# Lindholm–Foley impact width and shift of a spectral line

## Statement

An atom with transition frequency $\omega_0$ is surrounded by perturbers of number density $n$. A perturber that passes with relative speed $v$ at impact parameter $b$ adds a phase $\eta(b,v)$ to the transition, equal to the time integral of the frequency shift that it causes. If the collisions are adiabatic, Poisson distributed and completed, the correlation function of the phase factor is

$$\Phi_0(t)=e^{-(\gamma+i\Delta)t},\qquad t\ge 0, \tag{1}$$

with

$$\gamma+i\Delta=n\left\langle v\int_0^\infty 2\pi b\,db\,\left(1-e^{-i\eta(b,v)}\right)\right\rangle . \tag{2}$$

The brackets denote the average over the collisions specified in premise 4 below. The line profile, normalised to unit area, is the Lorentzian

$$L(\omega)=\frac{1}{\pi}\,\frac{\gamma}{(\omega-\omega_0-\Delta)^2+\gamma^2}. \tag{3}$$

Here $\gamma$ is the half width at half maximum and $\Delta$ is the shift. Both are angular frequencies, and $\Delta>0$ means a shift to higher frequency.

For a difference $-C_6/r^6$ between the upper and lower potentials, with $C_6>0$, the phase produced by this potential has magnitude 1 at the Weisskopf radius

$$\rho_W=\left(\frac{3\pi C_6}{8\hbar v}\right)^{1/5}. \tag{4}$$

With or without a hard core, the collisions may then be treated as completed under the conditions

$$n\langle\rho_W^3\rangle\ll 1,\qquad |\omega-\omega_0|\ll \frac{v}{\rho_W}. \tag{5}$$

The first condition makes the error of (3) small compared with the peak height. The second makes the relative error small in the wings, taken to first order in $n$. In a thermal gas, $v$ in the second condition is the most probable relative speed.

## Premises and conventions

1. **Two levels in weak light.** The atom has a lower level $g$ and an upper level $e$, each treated as non-degenerate. The perturbers do not change the transition dipole. The light acts in first-order perturbation theory and in the rotating-wave approximation. Radiative decay and the Doppler effect are left out of the model. The detuning is $x=\omega-\omega_0$.

2. **Classical straight paths.** The atom is at the origin. Each perturber moves with constant relative velocity, so its distance is $r(u)=\sqrt{b^2+v^2u^2}$, where $u$ is the time measured from closest approach.

3. **Adiabatic, additive interaction.** A perturber causes no transitions. It displaces the levels by isotropic potentials $V_e(r)$ and $V_g(r)$, and thereby the transition frequency by $w(r)=[V_e(r)-V_g(r)]/\hbar$. The shifts due to different perturbers add. To represent a hard core, a passage may also add a phase jump $\chi$ at $u=0$, drawn independently for each passage. Without a core, $\chi=0$.

4. **Poisson statistics.** The perturbers form a uniform ideal gas. Their relative velocities are independent, with speed distribution $P(v)$. The numbers of passages in disjoint ranges of $v$, $b$ and the time of closest approach $t_0$ are independent Poisson variables. The brackets $\langle\dots\rangle$ average over $P(v)$ and over $\chi$.

5. **Completed collisions.** Each passage is replaced by an instantaneous jump of its whole phase at closest approach. This premise enters in step 3, and its error is bounded in steps 5, 6 and 9.

The integrals over impact parameter and speed are taken to converge, and $\gamma$ is taken to be nonzero. Steps 8 to 10 establish both properties for the hard-sphere plus $C_6$ model.

The phase that one passage has produced up to time $u$, and its total phase, are

$$\theta(u)=\int_{-\infty}^{u}w\big(r(u')\big)\,du'+\chi H(u),\qquad \eta=\theta(\infty), \tag{6}$$

where $H$ is the unit step function. The phase factor of the passage is $f(u)=e^{-i\theta(u)}$.

## Derivation

### 1. From the phase to the line profile

Let $\varphi(t)$ be the phase added by all perturbers between the times $0$ and $t$. By premise 3, the amplitudes of the two levels acquire the relative phase $\omega_0t+\varphi(t)$. By premise 1, the amplitude for absorption during a time $t_m$ is then proportional to the integral of $e^{-ixt+i\varphi(t)}$ from $0$ to $t_m$. Complex conjugation leaves its modulus unchanged, so the absorption rate is proportional to

$$I(\omega)=\lim_{t_m\to\infty}\frac{1}{2\pi t_m}\,\overline{\left|\int_0^{t_m}e^{ixt-i\varphi(t)}\,dt\right|^2}.$$

The bar averages over all collision histories.

Write the squared modulus as a double integral over $t_1$ and $t_2$. The gas is stationary, so the average of $e^{-i[\varphi(t_1)-\varphi(t_2)]}$ depends on the difference $t=t_1-t_2$ and equals

$$\Phi(t)=\overline{e^{-i\varphi(t)}},\qquad \Phi(-t)=\Phi^*(t).$$

At fixed $t$ the remaining time integral gives the factor $t_m-|t|$. After division by $t_m$ this factor tends to 1. For integrable $\Phi$, a property proved in step 5, the limit is

$$I(\omega)=\frac{1}{2\pi}\int_{-\infty}^{\infty}e^{ixt}\Phi(t)\,dt=\frac{1}{\pi}\,\mathrm{Re}\int_0^\infty e^{ixt}\Phi(t)\,dt. \tag{7}$$

Fourier inversion gives $\int I\,d\omega=\Phi(0)=1$, so the profile has unit area.

### 2. The Poisson average

Perturbers of speed $v$ cross the ring between $b$ and $b+db$ with flux $nP(v)\,dv\,v$. The mean number of passages in a small cell of the variables $v$, $b$ and $t_0$ is therefore

$$dN=nP(v)\,dv\;v\;2\pi b\,db\;dt_0 .$$

If there is a core, each cell is subdivided according to the value of $\chi$.

A passage in this cell contributes $\theta(t-t_0)-\theta(-t_0)$ to $\varphi(t)$. Since phases add, it multiplies $e^{-i\varphi(t)}$ by

$$\zeta=f(t-t_0)\,f^*(-t_0).$$

If the cell holds $k$ passages, the factor is $\zeta^k$. Its average over a Poisson distribution of mean $\lambda=dN$ is

$$\sum_{k=0}^\infty e^{-\lambda}\frac{\lambda^k}{k!}\,\zeta^k=e^{-\lambda(1-\zeta)} .$$

Different cells are independent, so their averages multiply and the exponents add to an integral. With $u=-t_0$ as integration variable,

$$\Phi(t)=e^{-nG(t)},\qquad G(t)=\left\langle v\int_0^\infty 2\pi b\,db\;J(t)\right\rangle, \tag{8}$$

$$J(t)=\int_{-\infty}^{\infty}\left[1-f(u+t)f^*(u)\right]du. \tag{9}$$

Equations (8) and (9) rest on premises 1 to 4. They include passages that overlap in time and passages that are still in progress at $0$ or at $t$.

### 3. Completed collisions

Premise 5 replaces $f$ by the step function

$$f_0(u)=\begin{cases}1,&u<0,\\ e^{-i\eta},&u>0.\end{cases}$$

For $t>0$, the product $f_0(u+t)f_0^*(u)$ equals $e^{-i\eta}$ when $-t<u<0$, that is, when closest approach falls between $0$ and $t$. Outside this interval the two factors have the same phase and the product is 1. The integrand of (9) is thus constant on an interval of length $t$ and zero elsewhere:

$$J_0(t)=t\left(1-e^{-i\eta}\right).$$

Inserting $J_0$ in (8) gives (1) and (2). Since $1-e^{-i\eta}=1-\cos\eta+i\sin\eta$, the real and imaginary parts are

$$\gamma=n\left\langle v\int_0^\infty 2\pi b\,(1-\cos\eta)\,db\right\rangle,\qquad \Delta=n\left\langle v\int_0^\infty 2\pi b\,\sin\eta\;db\right\rangle. \tag{10}$$

Both are proportional to $n$, and $\gamma$ cannot be negative. Reversing the sign of $\eta$ leaves the width unchanged and reverses the shift. A passage with small $\eta$ contributes in proportion to $\eta^2/2$ to the width and to $\eta$ to the shift.

### 4. The Lorentzian

For $\gamma>0$, the integral in (7) with $\Phi_0$ in place of $\Phi$ is elementary:

$$\frac1\pi\,\mathrm{Re}\int_0^\infty e^{-[\gamma-i(x-\Delta)]t}\,dt=\frac1\pi\,\mathrm{Re}\,\frac{1}{\gamma-i(x-\Delta)}=\frac1\pi\,\frac{\gamma}{(x-\Delta)^2+\gamma^2}.$$

This is (3). The maximum lies at $x=\Delta$ and has height $1/(\pi\gamma)$. The profile falls to half that height at $x=\Delta\pm\gamma$, so the full width at half maximum is $2\gamma$.

### 5. Error relative to the peak

Define the difference between the true phase factor and the step, and an effective duration of the passage:

$$h(u)=f(u)-f_0(u),\qquad \tau(b,v)=\int_{-\infty}^{\infty}|h(u)|\,du .$$

The products that enter $J$ and $J_0$ differ by

$$f(u+t)f^*(u)-f_0(u+t)f_0^*(u)=h(u+t)f^*(u)+f_0(u+t)h^*(u).$$

Both $f$ and $f_0$ have modulus 1, so the modulus of the right side is at most $|h(u+t)|+|h(u)|$. Integration over $u$ gives $|J-J_0|\le2\tau$ for every $t\ge0$. By (8),

$$\left|nG(t)-(\gamma+i\Delta)t\right|\le\varepsilon,\qquad \varepsilon=2n\left\langle v\int_0^\infty 2\pi b\,\tau\,db\right\rangle. \tag{11}$$

The power series of the exponential gives $|e^{q}-1|\le e^{|q|}-1$ for any complex $q$. Hence

$$|\Phi(t)-\Phi_0(t)|\le\left(e^{\varepsilon}-1\right)e^{-\gamma t}.$$

This shows that $\Phi$ is integrable, as step 1 required. Inserting the inequality in (7) gives, at every frequency,

$$|I(\omega)-L(\omega)|\le\frac{e^{\varepsilon}-1}{\pi\gamma}. \tag{12}$$

The error is at most the fraction $e^\varepsilon-1$ of the peak height of the Lorentzian.

### 6. Error in the wings

For $|x|\gg|\gamma+i\Delta|$, the Lorentzian reduces to its term of first order in $n$, which is $\gamma/(\pi x^2)$. This falls below the fixed bound (12) at large detuning, so the wings need a separate estimate.

Multiply the two-sided integral in (7) by $x^2$ and integrate by parts twice:

$$x^2I(\omega)=-\frac{1}{2\pi}\int_{-\infty}^\infty e^{ixt}\,\Phi''(t)\,dt .$$

Derivatives of steps are understood as delta functions. To first order in $n$, equation (8) gives $\Phi''=-nG''$. To find $G''$, differentiate (9) once, shift the integration variable by $t$, and differentiate again:

$$J'(t)=-\int f'(u)f^*(u-t)\,du,\qquad J''(t)=\int f'(u)\,f'^*(u-t)\,du .$$

Thus $J''$ is the autocorrelation of $f'$. By the correlation theorem its Fourier transform is $|A(x)|^2$, where

$$A(x)=\int_{-\infty}^\infty f'(u)\,e^{ixu}\,du .$$

At fixed $x\ne0$ and to first order in $n$, the profile is therefore

$$I(\omega)=\frac{\gamma_w(x)}{\pi x^2},\qquad \gamma_w(x)=\frac n2\left\langle v\int_0^\infty2\pi b\,|A(x)|^2\,db\right\rangle. \tag{13}$$

Now put $f=f_0+h$. The step contributes a delta function to $f'$, and the term in $h'$ can be integrated by parts:

$$A(x)=e^{-i\eta}-1-ix\int_{-\infty}^\infty h(u)\,e^{ixu}\,du .$$

At $x=0$ this gives $|A(0)|^2=2(1-\cos\eta)$, so $\gamma_w(0)=\gamma$ by (10). At other detunings $|A(x)-A(0)|\le|x|\tau$. Together with $|A(0)|\le2$, this shows that $|A(x)|^2$ differs from $|A(0)|^2$ by at most $4|x|\tau+x^2\tau^2$. Consequently

$$|\gamma_w(x)-\gamma|\le\frac n2\left\langle v\int_0^\infty2\pi b\left(4|x|\tau+x^2\tau^2\right)db\right\rangle. \tag{14}$$

### 7. The hard-sphere plus $C_6$ model

The model is defined by a core radius $R$ and by the difference $C_6>0$ between the dispersion coefficients of the upper and lower levels:

$$w(r)=-\frac{C_6}{\hbar r^6}\quad(r>R),\qquad w(r)=0\quad(r<R).$$

The hard sphere is represented by a rule for the phase. A passage with $b<R$ receives a jump $\chi$ distributed uniformly between $0$ and $2\pi$, and a passage with $b>R$ receives none. The paths remain straight, as premise 2 requires.

For $b<R$, the average of $e^{-i\eta}$ over $\chi$ vanishes. For $b>R$, put $z=vu$ and then $z=b\tan\alpha$ in (6):

$$\eta=-\frac{C_6}{\hbar v}\int_{-\infty}^\infty\frac{dz}{(b^2+z^2)^3}=-\frac{C_6}{\hbar vb^5}\int_{-\pi/2}^{\pi/2}\cos^4\alpha\,d\alpha=-\frac{3\pi C_6}{8\hbar vb^5}.$$

With the definition (4), this reads

$$\eta=-\left(\frac{\rho_W}{b}\right)^5. \tag{15}$$

### 8. Cross sections of the model

Write (2) as $\gamma+i\Delta=n\langle v\sigma\rangle$, where the complex cross section $\sigma(v)$ is the integral over $b$, averaged over $\chi$. The core contributes $\pi R^2$, which is real and so adds to the width but not to the shift.

Outside the core substitute $y=(\rho_W/b)^5$, for which $2\pi b\,db=-\tfrac{2\pi}{5}\rho_W^2\,y^{-7/5}dy$. With $Y=(\rho_W/R)^5$,

$$\sigma=\pi R^2+\frac{2\pi}{5}\rho_W^2\int_0^Y y^{-7/5}\left(1-e^{iy}\right)dy. \tag{16}$$

The exponential series converges uniformly on this finite interval and may be integrated term by term. Using $\rho_W^2Y^{-2/5}=R^2$, one finds

$$\sigma=\pi R^2M(Y),\qquad M(Y)=1-\sum_{k=1}^\infty\frac{2}{5k-2}\,\frac{(iY)^k}{k!}={}_1F_1\!\left(-\tfrac25;\tfrac35;iY\right). \tag{17}$$

The last equality holds because the ratio of rising factorials $(a)_k/(a+1)_k$ in the confluent hypergeometric series is $a/(a+k)$. For $a=-2/5$ this ratio is $-2/(5k-2)$.

**Large core.** For $Y\ll1$, the series begins $M=1-\tfrac23iY+\tfrac18Y^2$. The width cross section $\mathrm{Re}\,\sigma$ tends to $\pi R^2$, and the ratio of shift to width at a single speed tends to zero as $-2Y/3$.

**No core.** For $R\to0$, the upper limit in (16) goes to infinity. Integrate by parts with $y^{-7/5}dy=-\tfrac52\,d(y^{-2/5})$. The boundary terms vanish at both ends, leaving

$$\sigma_0=-i\pi\rho_W^2\int_0^\infty y^{-2/5}e^{iy}\,dy .$$

By Jordan's lemma the path can be turned onto the positive imaginary axis, where the integral becomes $e^{3\pi i/10}\,\Gamma(3/5)$. Hence

$$\sigma_0=\pi\,\Gamma\!\left(\tfrac35\right)\rho_W^2\,e^{-i\pi/5}. \tag{18}$$

The phase of $\sigma_0$ does not depend on $v$ or $C_6$. Without a core the line therefore moves to lower frequency, and for any speed distribution $\Delta/\gamma=-\tan(\pi/5)$, which is −0.727.

### 9. The range of validity

The shift $w(r(u))$ is even in $u$. The phase already gathered at time $-|u|$ thus equals the phase still to be gathered at time $+|u|$. Call it $\vartheta$. On either side of closest approach,

$$|h|=\left|1-e^{-i\vartheta}\right|\le\min\left(2,|\vartheta|\right),$$

whatever the value of $\chi$.

Let the perturber be at distance $r$, with $z=v|u|$. At a further distance $\ell\ge0$ along the outgoing path, $b^2+(z+\ell)^2\ge r^2+\ell^2$. Since $|w|\le C_6/(\hbar r^6)$ with or without the core,

$$|\vartheta|\le\frac{C_6}{\hbar v}\int_0^\infty\frac{d\ell}{(r^2+\ell^2)^3}=\frac12\left(\frac{\rho_W}{r}\right)^5 .$$

This bound equals 2 at $r_1=4^{-1/5}\rho_W$. Therefore $|h|\le2$ for $r<r_1$, and $|h|\le2(r_1/r)^5$ for $r>r_1$.

The product $2\pi b\,db\,v\,du$ is a volume element, so

$$v\int_0^\infty2\pi b\,\tau\,db\le\frac{8\pi}{3}r_1^3+\int_{r_1}^\infty 8\pi r^2\left(\frac{r_1}{r}\right)^5dr=\frac{20\pi}{3}r_1^3 .$$

The bound on $|h|$ decreases with $r$, and $r\ge z$. For each single passage this gives

$$\tau\le\frac2v\left(2r_1+\frac{r_1}{2}\right)=\frac{5r_1}{v}.$$

Inserting these two results in (11) and (14) yields

$$\varepsilon\le\varepsilon_1=\frac{40\pi}{3}\,n\langle r_1^3\rangle, \tag{19}$$

$$|\gamma_w(x)-\gamma|\le\varepsilon_1|x|+\frac{50\pi}{3}\,n\,x^2\left\langle\frac{r_1^4}{v}\right\rangle. \tag{20}$$

Equations (12) and (19) prove the first condition in (5). That condition states that the rate $n\pi\rho_W^2v$ of passages within the Weisskopf radius, multiplied by their duration $\rho_W/v$, is small.

For a single speed, divide (20) by $\gamma=nv\,\mathrm{Re}\,\sigma$:

$$\frac{|\gamma_w(x)-\gamma|}{\gamma}\le\frac{40\pi}{3}\,\frac{r_1^2}{\mathrm{Re}\,\sigma}\;\frac{|x|r_1}{v}\left(1+\frac{5|x|r_1}{4v}\right).$$

The factor $r_1^2/\mathrm{Re}\,\sigma$ is bounded by a constant independent of the parameters. For $R\ge\rho_W$, the core alone contributes at least $\pi\rho_W^2$ to $\mathrm{Re}\,\sigma$. For $R<\rho_W$, the passages with $b>\rho_W$ contribute a fixed positive multiple of $\rho_W^2$, by (15). The relative error of the wing is thus small when $|x|\rho_W/v\ll1$, which is the second condition in (5).

### 10. The thermal average

Take $P(v)$ to be the Maxwell distribution at temperature $T$ for the reduced mass $\mu$ of atom and perturber. With $v_p=\sqrt{2k_BT/\mu}$ and $s=v/v_p$,

$$P(v)\,dv=\frac{4}{\sqrt\pi}\,s^2e^{-s^2}ds,\qquad \langle s^j\rangle=\frac{2}{\sqrt\pi}\,\Gamma\!\left(\frac{3+j}{2}\right)\quad(j>-3). \tag{21}$$

Let $\rho_p$, $r_p$ and $Y_p$ be the values of $\rho_W$, $r_1$ and $Y$ at $v=v_p$. By (4), $\rho_W=\rho_ps^{-1/5}$ and $Y=Y_p/s$. Equation (17) then gives

$$\gamma+i\Delta=n\pi R^2v_pK,\qquad K=\frac{4}{\sqrt\pi}\int_0^\infty s^3e^{-s^2}M(Y_p/s)\,ds. \tag{22}$$

Without a core, $v\sigma_0$ is proportional to $s^{3/5}$, and (18) with (21) gives

$$\gamma_0+i\Delta_0=2\sqrt\pi\;\Gamma\!\left(\tfrac35\right)\Gamma\!\left(\tfrac95\right)n\,v_p\,\rho_p^2\,e^{-i\pi/5}. \tag{23}$$

At fixed density, this width and this shift are proportional to $C_6^{2/5}(T/\mu)^{3/10}$.

The averages in (19) and (20) correspond to $j=-3/5$ and $j=-9/5$:

$$\langle r_1^3\rangle=\frac{2}{\sqrt\pi}\,\Gamma\!\left(\tfrac65\right)r_p^3,\qquad \left\langle\frac{r_1^4}{v}\right\rangle=\frac{2}{\sqrt\pi}\,\Gamma\!\left(\tfrac35\right)\frac{r_p^4}{v_p}. \tag{24}$$

Both are finite, and each is a fixed multiple of its value at $v_p$. The same is true of $\langle v\rho_W^2\rangle$, which sets the lower bound on $\gamma$. The conditions (5) therefore hold for the thermal gas with $v=v_p$ and $\rho_W=\rho_p$.

## Numerical illustration: a model of the Cs D1 line in CH₄

Treat the D1 line of caesium as the two-level transition of premise 1, and methane as a structureless perturber. The given masses are 132.9 amu for Cs and 16.04 amu for CH₄. The gas has temperature 300 K and pressure $p$ = 1000 Pa.

The model has two assumed parameters. The difference of dispersion coefficients is assumed to be $C_6$ = 500 $E_ha_0^6$, where $E_h$ is the hartree and $a_0$ the Bohr radius. The core radius is assumed to be $R$ = 1 nm. The widths and shifts below are those of this model.

The ideal-gas law gives $n=p/(k_BT)$ = 2.41 × 10¹⁷ cm⁻³. The reduced mass is 14.3 amu, and $v_p$ = 590 m/s. By (4), the Weisskopf radius at this speed is $\rho_p$ = 0.980 nm, so $Y_p$ = 0.906.

At the speed $v_p$, equation (17) gives a cross section with real part 3.45 nm² and imaginary part −1.84 nm². The thermal integral (22) has real part 1.23 and imaginary part −0.575. Dividing the angular frequencies by $2\pi$ gives the following values.

| Model | $\gamma/2\pi$ (MHz) | $\Delta/2\pi$ (MHz) | $\Delta/\gamma$ |
|---|---|---|---|
| $C_6$ without core, eq. (23) | 86.7 | −63.0 | −0.727 |
| Hard sphere plus $C_6$, eq. (22) | 87.8 | −41.0 | −0.467 |

With the core, the full width at half maximum is 176 MHz and the line is shifted to lower frequency. The core multiplies the width by 1.01 and the shift by 0.651. For these parameters it changes the shift by a larger fraction than the width: the passages with $b<R$ still broaden the line, but their contribution to the shift is removed.

The core radius $R$ is varied in the figure, which shows the real and imaginary parts of the cross section (17) at the single speed $v_p$ = 590 m/s, with $C_6$ = 500 $E_ha_0^6$ held fixed. For $R$ well below $\rho_p$ = 0.980 nm, both parts stay close to the values (18) without a core. For $R$ above $\rho_p$, the real part, which gives the width, approaches the hard-sphere value $\pi R^2$, while the imaginary part, which gives the shift, tends to zero.

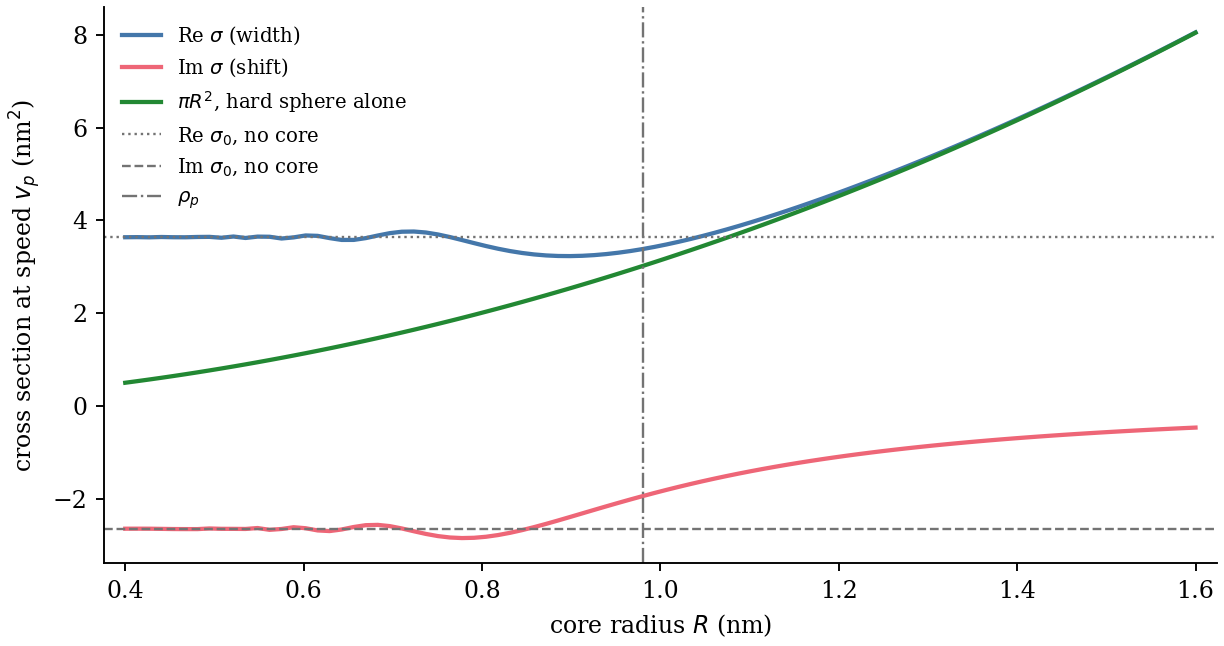

For the first condition in (5), equations (19) and (24) give $\varepsilon_1$ = 0.00430. By (12), the Lorentzian differs from the full profile of premises 1 to 4 by at most 0.43 % of its peak height.

For the second condition, the frequency scale is $v_p/(2\pi\rho_p)$ = 95.8 GHz. Consider a detuning $|x|/2\pi$ = 1 GHz. It is 10.3 times $|\gamma+i\Delta|$ and 0.0104 times $v_p/\rho_p$, so it lies in the wing and within the range (5). There, by (20) and (24), the first-order wing (13) differs from the Lorentzian wing $\gamma/(\pi x^2)$ by at most 5.0 %.